Student: A line compound has one composition and, at a given temperature, one free energy. I don't see how it can be in equilibrium with a whole range of vapour pressures. If I anneal PbTiO₃ under PbO vapour, shouldn't there be a single correct PbO pressure?

Lecturer: There is an interval, and we can derive it twice: by minimising a thermodynamic potential for a film open to a vapour supply, and by counting the states of a sealed vessel. Write the compound as AO·BO₂, or ABO₃, where AO is the volatile oxide and BO₂ stays in the film. In your case AO is PbO and BO₂ is TiO₂. We admit three solids, AO, BO₂ and ABO₃, each of fixed composition and each with a free energy proportional to its amount. The temperature T is uniform, the vapour is an ideal gas, and p is the partial pressure of AO molecules. Call the molar Gibbs energies of the three solids gA, gB and gC, in that order, and define

ΔGf = gC − gA − gB.   (1)

This is the free energy of formation from the solid oxides, per mole of ABO₃, and we take it to be negative. Let p₀ be the vapour pressure over pure solid AO at the same temperature, and R the gas constant. The claim is that the compound is the single equilibrium solid in the window

p₁ < p < p₀, where p₁ = p₀ exp(ΔGf/RT).   (2)

Student: Start with the open film. If it can gain or lose AO, minimising its Gibbs energy makes no sense, because I would be comparing different amounts of matter.

Lecturer: So the first route includes the supply. Let it be a reservoir so large that exchange with the film leaves its AO chemical potential μ unchanged, and let an inert carrier gas hold the total pressure fixed. The three molar Gibbs energies and p₀ refer to that total pressure. For each mole of AO that the film takes up, the Gibbs energy of the reservoir falls by μ. At fixed temperature and total pressure, the second law makes the Gibbs energy of film plus reservoir least at equilibrium. Apart from a constant, that sum is

Φ = G − μν,   (3)

where G is the Gibbs energy of the film and ν is the number of moles of AO in it, whether free or bound in the compound.

Student: But what is left to vary, if every composition is fixed?

Lecturer: The amounts of the phases. Let the film contain b moles of B, of which x are present as BO₂ and b − x as compound. Let it also carry y moles of free solid AO. The allowed values are 0 ≤ x ≤ b and y ≥ 0, and the two can be chosen independently because the reservoir makes up the AO balance. Then

G = (b − x)gC + x gB + y gA,
ν = b − x + y.

Put these into (3), collect the terms in x and y, and use (1) to replace gB − gC by −gA − ΔGf:

Φ = b(gC − μ) + x(μ − gA − ΔGf) + y(gA − μ).   (4)

Student: That contains μ, and what I control is a pressure.

Lecturer: For a component of an ideal gas at fixed temperature, dμ = (RT/p) dp. At p = p₀ the vapour is in equilibrium with pure solid AO, so there μ = gA. Integrating from p₀ to p gives

μ = gA + RT ln a, with a = p/p₀.   (5)

The ratio a is the activity of AO, with the pure solid as standard state. Equation (4) becomes

Φ = b(gC − μ) + x(RT ln a − ΔGf) + y(−RT ln a).   (6)

The first term does not depend on x or y, and the rest is linear in both. A film of pure compound is the corner x = y = 0 of the allowed region. That corner is the unique minimum if and only if both coefficients are positive. The coefficient of x requires RT ln a > ΔGf, and the coefficient of y requires ln a < 0. Together they give

exp(ΔGf/RT) < a < 1,

and multiplication by p₀ gives (2).

Student: You never set a derivative to zero. Isn't that what an equilibrium condition is?

Lecturer: It is the condition for a minimum in the interior of the allowed region. At a corner it is enough that Φ rises in every allowed direction, and x and y cannot become negative. That is why we obtain inequalities. Your vanishing derivatives appear at the edges of the window. At p = p₁ the coefficient of x is zero, so compound and BO₂ coexist in any proportion. At p = p₀ the coefficient of y is zero, so the compound coexists with any amount of solid AO. A single pressure belongs to a pair of solids, and an interval belongs to the compound alone.

Student: And beyond the edges the compound decomposes?

Lecturer: Below p₁ it does. The coefficient of x is negative, the minimum moves to x = b, and the reaction ABO₃(s) → BO₂(s) + AO(g) runs to completion. Above p₀ the coefficient of x is still positive, so the compound survives. There the coefficient of y is negative, Φ decreases without bound as y grows, and solid AO accumulates for as long as the reservoir maintains the pressure. The film then fails to be single phase because it has acquired a deposit.

Student: My first objection still stands. How can the chemical potential of AO in the compound move across the window while gC stays put?

Lecturer: The molar Gibbs energy of the compound fixes a sum, μ + μB = gC, where μB is the chemical potential of BO₂. Define the activity aB of BO₂ by μB = gB + RT ln aB. With (1) and (5) the sum becomes

a·aB = exp(ΔGf/RT).   (7)

Lowering the AO pressure lowers a and raises aB by the same factor. At the upper edge a reaches 1 and solid AO can appear. At the lower edge aB reaches 1 and solid BO₂ can appear.

Student: At the lower edge there is no solid AO anywhere. Why should its vapour pressure enter p₁?

Lecturer: The properties of solid AO cancel from that product. Write the chemical potential of the gas as μ° + RT ln(p/p°), with p° a fixed reference pressure. Then p₀ = p° exp[(gA − μ°)/RT]. Multiply by exp(ΔGf/RT) and use (1), and you have

p₁ = p° exp[(gC − gB − μ°)/RT].

This involves the compound, BO₂ and the gas, which are the three phases present there. The cancellation of gA also shows why the ΔGf in (2) has to be referred to the solid oxides.

Student: All of this rests on a chemical potential and on a reservoir that dictates the pressure. Can you get the window without either?

Lecturer: That is the second route, and it takes nothing from (3) to (7). Seal the film in a rigid vessel with gas volume V, without carrier gas, at temperature T. The pressure is now something to be calculated. Count formula units instead of moles: the vessel contains N units of BO₂ and N + M units of AO in all, free or bound. The surplus M is set when we load the vessel, and it may be negative.

Let j units be present as solid BO₂, so that N − j are compound. Let m units be free solid AO, and let n be molecules in the gas. Conservation of AO reads (N − j) + m + n = N + M, or

n = M + j − m.   (8)

In the canonical ensemble the probability of a division (j, m) is proportional to its partition function. Each crystal contributes one factor q per formula unit, where −kT ln q is its free energy per unit and k is Boltzmann's constant. The ideal gas contributes zⁿ/n!, where the partition function z of one molecule is proportional to V. We treat the solids as occupying no volume, so that V is constant and their Helmholtz and Gibbs energies coincide. Then

Z(j, m) = qC^(N−j) · qB^j · qA^m · zⁿ/n!.   (9)

Use (8) to write m = M + j − n in the exponent of qA. The factor qC^N · qA^M is common to all divisions and drops out of the probabilities, which leaves the weight

w(j, m) = K^(−j) · n₀ⁿ/n!,   (10)

with K = qC/(qA qB) and n₀ = z/qA.

Student: Those are new symbols. You haven't connected them to ΔGf or to a vapour pressure.

Lecturer: For K, note that −kT ln K is the free energy of one compound unit minus those of one AO unit and one BO₂ unit. Per mole that is (1), so K = exp(−ΔGf/RT), and K > 1.

The pressure of a division is kT ∂(ln Z)/∂V = nkT/V, so the vessel has p = ⟨n⟩kT/V, where the brackets denote the ensemble mean. To identify n₀, imagine the same vessel loaded with AO alone, in an amount far exceeding n₀. Moving n units from the crystal to the gas gives a weight proportional to (z/qA)ⁿ/n! = n₀ⁿ/n!. This is a Poisson distribution with mean n₀ and standard deviation √n₀. The vapour pressure over pure AO is therefore p₀ = n₀kT/V.

Finally define n₁ = n₀/K. Then n₁kT/V = p₀ exp(ΔGf/RT) = p₁, which on this route is so far just an abbreviation.

Student: Every division has a nonzero weight, including those with some BO₂ or some free AO. So the film is never strictly single phase.

Lecturer: We need a definition that suits an ensemble. Enlarge N, M and V in proportion, so that n₀ and n₁ grow in proportion too. Call the film single phase if the fractions ⟨j⟩/N and ⟨m⟩/N tend to zero.

Take M > 0 and compare each weight with that of the pure compound, for which j = m = 0 and n = M. With d = j − m, equation (10) gives

w(j, m)/w(0, 0) = K^(−j) · n₀^d · M!/(M + d)!.   (11)

For positive d, the ratio of factorials is the reciprocal of a product of d numbers, each larger than M. For negative d, it is a product of |d| numbers, none larger than M. In both cases it is at most M^(−d), and at fixed d its ratio to M^(−d) tends to 1 as M grows. Replacing it by M^(−d) and separating the powers of j and m, we find

w(j, m)/w(0, 0) → (n₁/M)^j · (M/n₀)^m,   (12)

and the left side never exceeds the right.

The sums over j and m are now two geometric series. The first converges for M > n₁ and the second for M < n₀. When both converge they bound the true weights term by term, so the dominated convergence theorem lets us take the limit inside the sums. For weights r^j with 0 < r < 1, the sum is 1/(1 − r), the sum of j·r^j is r/(1 − r)², and the mean of j is r/(1 − r). Hence

⟨j⟩ = n₁/(M − n₁) and ⟨m⟩ = M/(n₀ − M).

These stay finite as the system grows, so the film is single phase. By (8), ⟨n⟩/M tends to 1, and the pressure is p = MkT/V. The condition n₁ < M < n₀ thus reads p₁ < p < p₀, and the means are

⟨j⟩ = p₁/(p − p₁) and ⟨m⟩ = p/(p₀ − p).   (13)

Student: That proves half of it. Outside that range your upper bound diverges, and a divergent upper bound proves nothing. You have to show that a second phase really appears.

Lecturer: Sort the divisions by their number n of gas molecules. For n ≤ M, the one with the most compound has j = 0 and m = M − n. For n ≥ M, it has j = n − M and m = 0. Every other division with the same n is reached by splitting s further compound units into solid AO and solid BO₂, which multiplies the weight by K^(−s). As long as the number of compound units is large, the sum over s is K/(K − 1), whatever n is.

The probability W(n) is therefore proportional to n₀ⁿ/n! for n ≤ M, and to K^(M−n) · n₀ⁿ/n! = K^M · n₁ⁿ/n! for n ≥ M. Neighbouring values are related by

W(n + 1)/W(n) = n₀/(n + 1) for n < M,
W(n + 1)/W(n) = n₁/(n + 1) for n ≥ M.   (14)

Suppose M > n₀. Then W rises until n reaches n₀ and falls afterwards. Its peak has the Poisson shape, with a width √n₀ that is a vanishing fraction of n₀ in a large system. So p = p₀, and to leading order M − n₀ units are solid AO. That number grows in proportion to the system, so it is a second phase.

Suppose instead M < n₁. Now W rises until n reaches n₁, and has a Poisson peak there. So p = p₁, and to leading order n₁ − M units are BO₂, which is again a second phase. This requires n₁ − M < N. If the vessel holds less AO than that, W keeps rising until the compound is used up, and we are left with BO₂ under a pressure below p₁.

Student: So if I feed AO into the vessel a little at a time, the pressure climbs in steps?

Lecturer: It first rises over pure BO₂ until it reaches p₁. It stays at p₁ while the BO₂ is converted into compound. Once the conversion is complete, further AO goes into the gas and the pressure rises from p₁ to p₀ over the single-phase film. Then it stays at p₀ while solid AO collects. On either plateau the pressure does not determine the amount of second phase, so we exclude the end points. The stretch between the plateaus is (2), obtained this time by counting.

Student: What happens when the compound is barely stable? A negative ΔGf, however small, still seems to give me a perfectly good phase.

Lecturer: It gives you a phase with a narrow window. From (2),

ln(p₀/p₁) = −ΔGf/RT,
(p₀ − p₁)/p₀ = 1 − exp(ΔGf/RT).   (15)

To first order in ΔGf/RT the relative width is −ΔGf/RT, and the window closes as ΔGf goes to zero. On the first route, the two coefficients in (6) add up to −ΔGf, so they cannot both be positive once ΔGf ≥ 0. On the second route, the two geometric ratios in (12) multiply to 1/K, so they cannot both be below 1 once K ≤ 1.

The counting also shows how the closing is approached. Each mean in (13) has the form 1/(exp(t) − 1), with t = ln(p/p₁) for one and t = ln(p₀/p) for the other. This function is convex, and the two values of t add up to ln K, so the sum of the means is least when they are equal. That happens at p = √(p₁p₀), where

⟨j⟩ + ⟨m⟩ = 2/(√K − 1).   (16)

Even this least value diverges as ΔGf goes to zero.

Student: Put in numbers for my PbTiO₃ anneal at 900 K.

Lecturer: Take a model whose three solids are PbO, TiO₂ and PbTiO₃. I assume the round values ΔGf = −40 kJ/mol and p₀ = 0.02 Pa, so whatever follows from them belongs to the model and is no measurement on the material. With RT = 7.48 kJ/mol, the exponent is ΔGf/RT = −5.35, and the PbO activity must lie between 0.00477 and 1. The lower edge is p₁ = 9.54 × 10⁻⁵ Pa. The window spans 2.32 decades of pressure, and its midpoint on a logarithmic scale is 0.00138 Pa. If we assume weaker binding, with ΔGf = −10 kJ/mol or −1 kJ/mol, the lower limit of the activity moves up to 0.263 or 0.875 respectively.

Student: And in the sealed vessel, how accurately would I have to load the PbO?

Lecturer: For that we need N. The tetragonal perovskite cell of PbTiO₃ has a base edge of 3.904 Å and a height of 4.152 Å at 300 K (compiled values, listed by Wikipedia). Counting one formula unit per cell gives 63.3 Å³ per unit. A film with an area of 1 cm² and a thickness of 100 nm at that temperature contains N = 1.58 × 10¹⁷ units. Anneal it in a gas volume of 1000 cm³, with the first of the assumed values of ΔGf. Then n₀ = p₀V/kT = 1.61 × 10¹⁵ and n₁ = 7.68 × 10¹². The model film is single phase when the relative surplus M/N lies between 4.86 × 10⁻⁵ and 0.0102.

Student: Then a perfectly stoichiometric film, sealed in by itself, is outside the window.

Lecturer: Yes, because M = 0 is less than n₁. The film has to supply the vapour from its own PbO, and a fraction n₁/N of it, here 4.86 × 10⁻⁵, turns into TiO₂. That fraction is proportional to V, up to the volume at which the compound is used up.

The plot below shows the pressure over our model film against the relative surplus M/N, in the limit of a large system, with T = 900 K and V = 1000 cm³. For ΔGf = −40 kJ/mol the pressure stays at p₁ while TiO₂ is present, rises as MkT/V across the single-phase window between the marked lines, and stays at p₀ while solid PbO collects. With the weaker binding of −10 kJ/mol, the lower plateau moves up to 0.00526 Pa and the upper one does not move, so the window narrows from below.

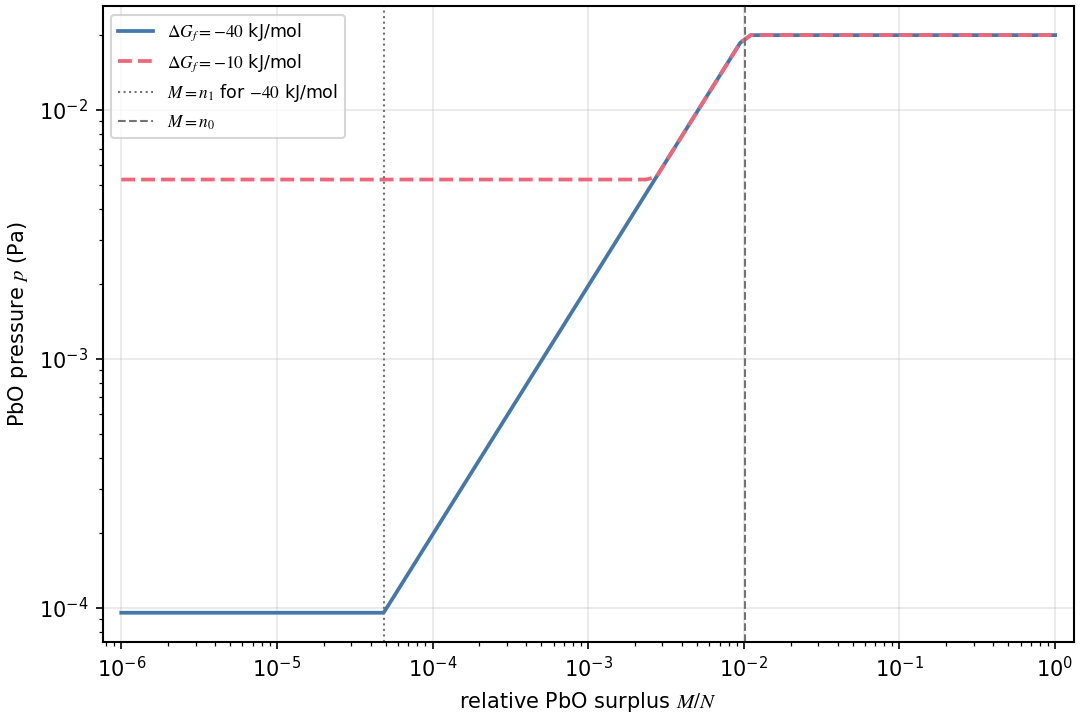

Student: The two routes agree, but they might agree because they assume the same things. What does each one need?

Lecturer: The first needs the second law, a reservoir that fixes T, the total pressure and μ, and a Gibbs energy that is linear in the amounts of the solids. It uses no microscopic model, and it allows the solids their volumes, since these are contained in the Gibbs energies. The ideal gas enters at one step, equation (5). Without that step, (4) still gives the window in the form gA + ΔGf < μ < gA.

Student: Suppose some of the molecules in the vapour pair up. Which pressure goes into (2)?

Lecturer: The partial pressure of single AO molecules. In an ideal mixture, a pair (AO)₂ in equilibrium with single molecules has chemical potential 2μ. The integration that led to (5) then makes the partial pressure of pairs a² times its value over pure AO. The lower edge for pairs is thus exp(2ΔGf/RT) times their upper edge. Since the two species scale differently, their summed pressure cannot be put in place of p.

Student: And what does the second route need?

Lecturer: It needs the canonical ensemble for a closed, rigid vessel. It takes the vapour from the start as a classical ideal gas of one species, through the factor zⁿ/n!. It takes the partition function of each crystal as a product of one factor q per formula unit, with no interface term, and it gives the solids no volume. Its edges become sharp through the limit of a large system. In return it needs no reservoir of AO and no chemical potential, and it yields the pressure, the amounts of the second phases and the means (13). It also assumes that each division (j, m) is counted once.

Student: That last premise looks wrong to me. There are N!/[j!(N − j)!] ways of choosing which units have lost their AO. Where is that factor?

Lecturer: It would count filled and emptied cells mixed at random on one lattice, which is a solid solution of variable composition. Our premise is that BO₂ and the compound are separate crystals, and exchanging identical units between them makes no new state. If you do insert your factor, raising j by one multiplies the weight by [(N − j)/(j + 1)]·[n₁/(n + 1)]. At the peak this ratio is 1, so in a large system j/(N − j) = p₁/p, or

j/N = p₁/(p + p₁).

The emptied fraction would then vary smoothly with pressure, with no lower edge at all. The sharp edge at p₁ comes from counting BO₂ and the compound as separate crystals.

Student: Which premises do the routes share, then?

Lecturer: Both assume that equilibrium is reached, which means that AO can pass between the vapour and every part of the film and that new phases can form. Both keep B in the solids, and both restrict the solids to combinations of AO and BO₂, so that oxygen is not exchanged separately. Both use free energies proportional to amount. An extra free energy ε per mole of compound, such as an elastic energy in the film, fits that premise if the other two solids are unaffected. It replaces ΔGf by ΔGf + ε, multiplies p₁ by exp(ε/RT), leaves p₀ unchanged, and closes the window at ε = −ΔGf. Lastly, both admit just three solids.

Student: Then a fourth solid could spoil both derivations at once.

Lecturer: It can narrow the window or remove it, and the first route gives the condition. Let a rival compound contain ρ moles of AO per mole of BO₂, with free energy of formation ΔGρ from the solid oxides per mole of B. By (3) and (5), each mole of B in that phase contributes gB + ΔGρ − ρRT ln a to Φ. In ABO₃ it contributes gB + ΔGf − RT ln a. Our compound has the lower value when

(1 − ρ)RT ln a > ΔGf − ΔGρ.   (17)

For ρ < 1 this is a lower bound on the pressure, and it lies above p₁ when ΔGρ < ρΔGf. For ρ > 1 it is an upper bound, and it lies below p₀ when ΔGρ < ΔGf. In our model with ΔGf = −40 kJ/mol, a hypothetical rival with ρ = 1/2 and an assumed ΔGρ = −25 kJ/mol would raise the lower edge from 9.54 × 10⁻⁵ Pa to 3.63 × 10⁻⁴ Pa.

Each rival adds an inequality and removes neither of the two we had. So with further line compounds present, (2) remains a necessary condition for a single-phase ABO₃ film, and it is also sufficient when every rival's inequality (17) holds throughout that interval.